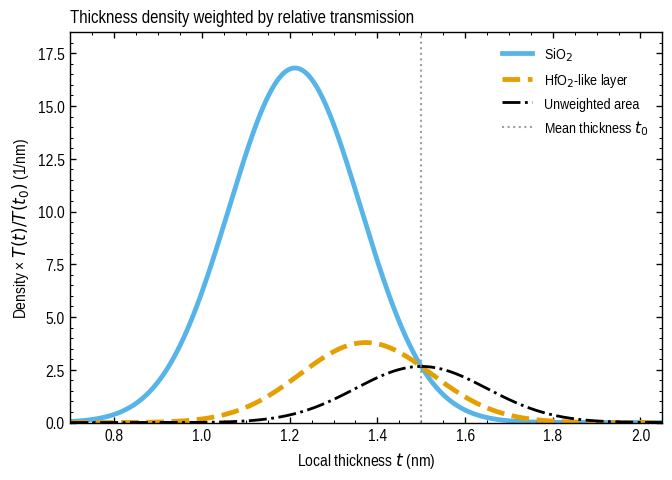

A curve of this type is a distribution multiplied by a weight. Here the distribution is the Gaussian spread of local thickness in a model tunnel barrier (black), and the weight is the transmission $T(t)$ relative to that at the mean thickness $t_0$. Each patch is assumed to transmit like a uniform film of its own thickness, at low voltage.

**1. Find the normalisation.** All three curves meet on the dotted line because each weight equals one there. Blue and orange therefore have separate references, and their heights don't compare the currents through the two materials.

**2. Turn area into enhancement.** The black area is one, so the blue area is $\langle T\rangle/T(t_0)$, the gain from roughness. An exponential weight shifts a Gaussian without changing its width, so the peak heights suffice: $16.8/2.7\approx6$.

**3. Locate the equivalent uniform film.** Many expect the film with the same average transmission to have the thickness at the blue peak, where most current flows. Test this with the vertical ratio blue/black, which at any $t$ is $T(t)/T(t_0)$. Below the blue peak, black stands at only about 0.4, so a uniform film that thin would transmit roughly 40 times as much as one of thickness $t_0$. The rough film manages 6.

The peak marks where the current flows, but such thin spots are rare, and the average pays for that rarity. The equivalent film lies where blue/black equals the ratio of the peak heights. By symmetry, that is midway between the two peaks, where each curve has fallen by the same fraction from its own maximum. Read both curves there to check.

**4. Repeat for orange.** The HfO₂-like layer has the same roughness but a slower decay. Its peak shift is a little under half the blue one, yet the logarithm of its enhancement is only about a fifth as large: the shift grows linearly with the decay constant, the logarithm quadratically. The midpoint rule still holds, as it does for any Gaussian spread with purely exponential transmission.